\section*{Order and thermal motion in an annealed FePt film from three $00l$ lines}

\textbf{Lecturer.} The film is FePt, 20\,nm thick, annealed at 600\,$^\circ$C. The table lists integrated intensities $I_l$ of its $00l$ lines, less background, with independent standard uncertainties $u(I_l)$. These readings are made for the exercise and rounded as data are. Beside them stand assumed real parts of the atomic scattering factors at each line, in electrons.

\begin{center}
\begin{tabular}{ccccc}
line & $I_l$ (counts) & $u(I_l)$ (counts) & $\mathrm{Re}\,f_{\mathrm{Pt}}$ & $\mathrm{Re}\,f_{\mathrm{Fe}}$ \\ \hline
001 & 50400 & 500 & 67 & 21 \\
002 & 36100 & 400 & 56 & 17 \\
003 & 1850 & 50 & 46 & 13
\end{tabular}
\end{center}

The imaginary parts are also assumed: $f''_{\mathrm{Pt}}=7$ and $f''_{\mathrm{Fe}}=3$ at all three lines. The wavelength is $\lambda=1.54$\,\AA. You are to find the order parameter $S$ and the thermal parameter $B$.

\textbf{Student.} I have an $S$ already. I corrected 001 and 002 for geometry and absorption, took the 001 scattering factors for both lines, left out thermal motion, and got $S=1.05$.

\textbf{Lecturer.} Let us see whether the definition permits that. The four-atom cell has two $\alpha$ sites in the plane $z=0$ and two $\beta$ sites in the plane $z=1/2$. Let $r$ be the fraction of $\alpha$ sites that hold Pt. With equal numbers of Fe and Pt and no vacancies, the fraction of $\beta$ sites that hold Fe is $r$ too. We call the Pt-rich plane $\alpha$, so $1/2\le r\le 1$, and define
\begin{equation}
S=2r-1,\qquad 0\le S\le 1 .
\end{equation}

\textbf{Student.} Then my value is impossible. But the structure factors seem harmless: a difference for 001 and a sum for 002.

\textbf{Lecturer.} Write them with the line index attached. Bragg scattering sees the mean scattering factor of each kind of site:
\begin{align}
\langle f\rangle_\alpha &= r f_{\mathrm{Pt}}+(1-r)f_{\mathrm{Fe}},\\
\langle f\rangle_\beta &= (1-r) f_{\mathrm{Pt}}+r f_{\mathrm{Fe}} .
\end{align}
The $\beta$ plane carries the phase factor $e^{i\pi l}=(-1)^l$, so
\begin{equation}
F_l=2\left[\langle f\rangle_\alpha+(-1)^l\langle f\rangle_\beta\right]
=\begin{cases}
2S\,(f_{\mathrm{Pt}}-f_{\mathrm{Fe}})_l, & l\ \text{odd},\\
2\,(f_{\mathrm{Pt}}+f_{\mathrm{Fe}})_l, & l\ \text{even}.
\end{cases}
\label{eq:F}
\end{equation}
The subscript $l$ says that the factors are taken at $\sin\theta_l/\lambda=l/(2c)$. The difference belongs to the 001 position and the sum to the 002 position. Define the squared moduli without $S$:
\begin{equation}
P_l=\left|f_{\mathrm{Pt}}+(-1)^l f_{\mathrm{Fe}}\right|_l^2 .
\end{equation}
Your sum, taken at 001, gives 7844 where the 002 line requires 5429. That error multiplies $S$ by the square root of their ratio, 1.20.

\textbf{Student.} With that mended I get 0.870. That lies below one, so am I finished?

\textbf{Lecturer.} You have set $B=0$, and the data can test that. Before we use the third line, tell me what your geometrical correction assumes.

\textbf{Student.} Kinematic scattering, an unpolarised beam that falls wholly on the film, and $c$ axes close to the film normal. I scan the incidence angle until every such grain has passed through its reflection, and the detector takes in the whole diffracted beam.

\textbf{Lecturer.} Under those premises the integrated intensity per unit volume carries the Lorentz factor $1/\sin2\theta$ and the polarisation factor $(1+\cos^22\theta)/2$. In symmetric reflection a layer at depth $z$ offers the path $dz/\sin\theta$ and is reached and left through the length $2z/\sin\theta$. Hence
\begin{equation}
\int_0^t \frac{dz}{\sin\theta}\,e^{-2\mu z/\sin\theta}
=\frac{1-e^{-2\mu t/\sin\theta}}{2\mu},
\end{equation}
where $t$ is the film thickness and $\mu$ the attenuation coefficient. Factors common to all lines go into a scale, which leaves
\begin{equation}
G_l=\frac{1+\cos^2 2\theta_l}{\sin2\theta_l}\left(1-e^{-2\mu t/\sin\theta_l}\right),
\qquad \sin\theta_l=\frac{l\lambda}{2c}.
\end{equation}

\textbf{Student.} And where does $\mu$ come from? I do not want another free parameter.

\textbf{Lecturer.} The imaginary parts fix it. By the optical theorem an atom removes the cross section $2r_e\lambda f''$ from the beam, with $r_e$ the classical electron radius. The primitive cell, of volume $a_p^2c$, holds one Pt and one Fe atom, so
\begin{equation}
\mu=\frac{2r_e\lambda\,(f''_{\mathrm{Pt}}+f''_{\mathrm{Fe}})}{a_p^2c}.
\end{equation}
We give the film the compiled room-temperature bulk values $a_p=2.7268$\,\AA\ and, at 0.1\,GPa, $c=3.7261$\,\AA\ (Sawada 2023). The model then has $\mu=0.313\,\mu\mathrm{m}^{-1}$.

\textbf{Student.} So now we add thermal motion. Does it not cancel in a ratio?

\textbf{Lecturer.} Take one isotropic $B$ for both elements. Each amplitude is multiplied by $\exp(-B\sin^2\theta_l/\lambda^2)$ and each intensity by the square of that. With $\sin\theta_l/\lambda=l/(2c)$ the intensity factor is
\begin{equation}
e^{-\beta l^2},\qquad \beta=\frac{B}{2c^2}.
\end{equation}
It depends on $l$, so the ratio of 001 to 002 keeps a factor $e^{3\beta}$. Written out,
\begin{equation}
\frac{I_1}{I_2}=\frac{G_1}{G_2}\,S^2\,
\frac{\left|f_{\mathrm{Pt}}-f_{\mathrm{Fe}}\right|_1^2}{\left|f_{\mathrm{Pt}}+f_{\mathrm{Fe}}\right|_2^2}\,e^{3\beta}.
\label{eq:ratio}
\end{equation}

\textbf{Student.} One ratio and two unknowns. That is why you measured 003.

\textbf{Lecturer.} Yes. Let $K$ be the common scale and take logarithms of the corrected intensities, $y_l=\ln[I_l/(G_lP_l)]$. With $k=\ln K$ and $\sigma=2\ln S$,
\begin{equation}
\begin{aligned}
y_1&=k+\sigma-\beta,\\
y_2&=k-4\beta,\\
y_3&=k+\sigma-9\beta .
\end{aligned}
\end{equation}
Now solve it.

\textbf{Student.} The first line minus the third removes $k$ and $\sigma$ together, which gives $\beta=(y_1-y_3)/8$. The first minus the second gives $\sigma=y_1-y_2-3\beta$. So
\begin{equation}
\sigma=\tfrac58y_1-y_2+\tfrac38y_3,\qquad
S=e^{\sigma/2},\qquad
B=\frac{c^2}{4}(y_1-y_3).
\label{eq:inv}
\end{equation}

\textbf{Lecturer.} The coefficients in $\sigma$ add to zero, so a common change of the incident intensity drops out. Here are the numbers.

\begin{center}
\begin{tabular}{ccccc}
line & $\theta_l$ (degrees) & $G_l$ & $P_l$ & $y_l$ \\ \hline
001 & 11.93 & 0.2672 & 2132 & 4.483 \\
002 & 24.41 & 0.0569 & 5429 & 4.761 \\
003 & 38.31 & 0.0217 & 1105 & 4.347
\end{tabular}
\end{center}

\textbf{Student.} Equation (\ref{eq:inv}) gives $S=0.848$ and $B=0.47$\,\AA$^2$. But I distrust this. The 003 line is the weakest and has the largest relative error. You have let it spoil a good value of $S$.

\textbf{Lecturer.} Then derive how the errors pass through. Write $\varepsilon_l=u(I_l)/I_l$.

\textbf{Student.} To first order $\delta y_l=\delta I_l/I_l$, and from $S=e^{\sigma/2}$
\begin{equation}
\frac{\delta S}{S}=\frac12\left(\frac58\,\delta y_1-\delta y_2+\frac38\,\delta y_3\right).
\end{equation}
The errors are independent, so the cross terms average to zero when I square:
\begin{equation}
\frac{u(S)}{S}=\frac12\sqrt{\frac{25}{64}\varepsilon_1^2+\varepsilon_2^2+\frac{9}{64}\varepsilon_3^2}.
\label{eq:uS}
\end{equation}
In the same way
\begin{equation}
u(B)=\frac{c^2}{4}\sqrt{\varepsilon_1^2+\varepsilon_3^2}.
\end{equation}

\textbf{Lecturer.} Put in the relative errors: 0.99\,\% for 001, 1.1\,\% for 002 and 2.7\,\% for 003.

\textbf{Student.} The three terms under the root in (\ref{eq:uS}), as shares of their sum, are 15\,\%, 47\,\% and 39\,\%. So 002 contributes most to the error of $S$, and 003 is held down by its small coefficient. For $B$, 003 contributes more than 001.

\textbf{Lecturer.} The result is therefore
\begin{equation}
S=0.848\pm 0.007,\qquad
B=(0.47\pm 0.10)\ \text{\AA}^2 .
\end{equation}

\textbf{Student.} I still say two lines are more precise than three. With $B=0$ my relative error is $\frac12\sqrt{\varepsilon_1^2+\varepsilon_2^2}$.

\textbf{Lecturer.} Compare that with (\ref{eq:uS}). The third line adds $\frac{9}{64}\varepsilon_3^2$ but lowers the weight of $\varepsilon_1^2$ from 1 to $\frac{25}{64}$. Three lines give the larger error when
\begin{equation}
\varepsilon_3^2>\frac{13}{3}\,\varepsilon_1^2 .
\end{equation}
These data meet that condition. The relative error is 0.812\,\% with three lines and 0.744\,\% with two.

\textbf{Student.} So I win.

\textbf{Lecturer.} On scatter, yes. On the value, no: by (\ref{eq:ratio}), setting $B=0$ multiplies the inferred $S$ by $e^{3\beta/2}$. That takes 0.848 to your 0.870, a shift of more than twice $u(S)$.

The two curves cross at $B=0.47$\,\AA$^2$ and $S=0.848$, the one pair of values that suits all three lines, while your 0.870 is where the falling curve starts, at $B=0$. Each curve shows the $S$ that one pair of lines gives when $B$ is prescribed, with the measured intensities, the scattering factors and $\mu t$ held fixed.

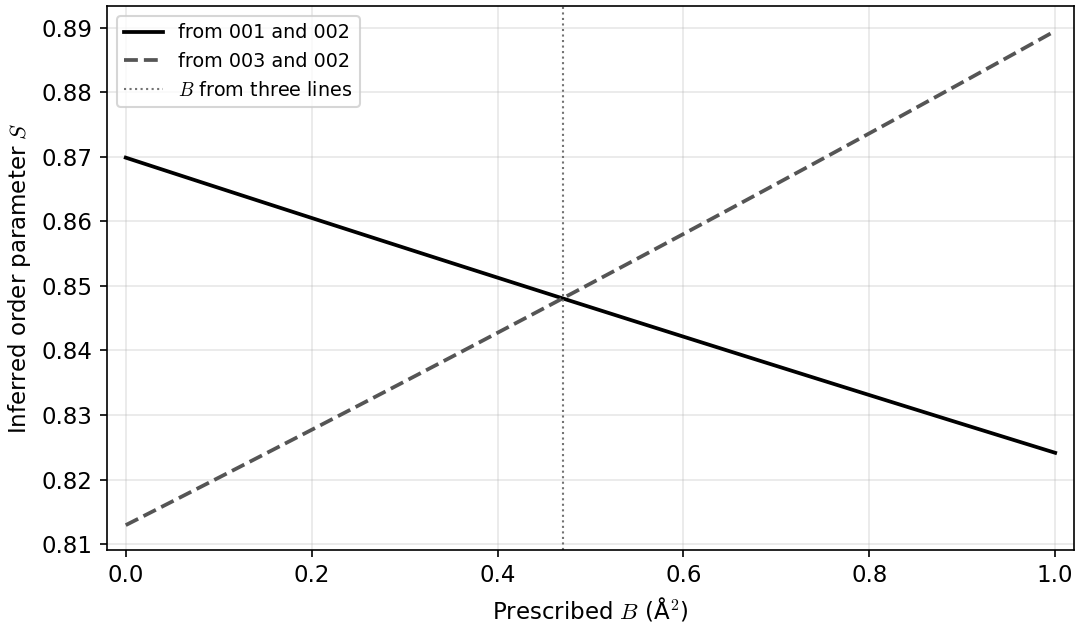

\textbf{Student.} Fine. Are the errors of $S$ and $B$ at least independent of each other?

\textbf{Lecturer.} They share $y_1$ and $y_3$. The mean of $\delta\sigma\,\delta\beta$ is $(5\varepsilon_1^2-3\varepsilon_3^2)/64$. Division by the two standard uncertainties gives the correlation coefficient
\begin{equation}
\rho=\frac{5\varepsilon_1^2-3\varepsilon_3^2}
{\sqrt{25\varepsilon_1^2+64\varepsilon_2^2+9\varepsilon_3^2}\;\sqrt{\varepsilon_1^2+\varepsilon_3^2}}
=-0.45.
\end{equation}
It is negative here: to first order, the product of the errors of $S$ and $B$ is negative on average.

\textbf{Student.} One more objection. Your error bar holds the errors of the intensities, while the scattering factors are assumed.

\textbf{Lecturer.} Then carry them through as well. At fixed data and fixed $\mu$, (\ref{eq:inv}) gives
\begin{equation}
S\propto P_1^{-5/16}\,P_2^{1/2}\,P_3^{-3/16}.
\end{equation}
Raise the real part of $f_{\mathrm{Pt}}$ by one electron at all three lines. The contrasts $P_1$ and $P_3$ grow and pull $S$ down, while the sum $P_2$ grows and pushes it up.

\textbf{Student.} I find $S=0.839$. The net change is downward, by 0.009, and that exceeds $u(S)$.

\textbf{Lecturer.} So the error bar describes the readings within this model, and the scattering factors need an uncertainty of their own. What does $S$ say about the sites?

\textbf{Student.} From $r=(1+S)/2$, Pt holds 92.4\,\% of the $\alpha$ sites, and Fe holds the remaining 7.6\,\%. Since $\delta r=\delta S/2$, the uncertainties of the readings give each share an uncertainty of 0.3 percentage points.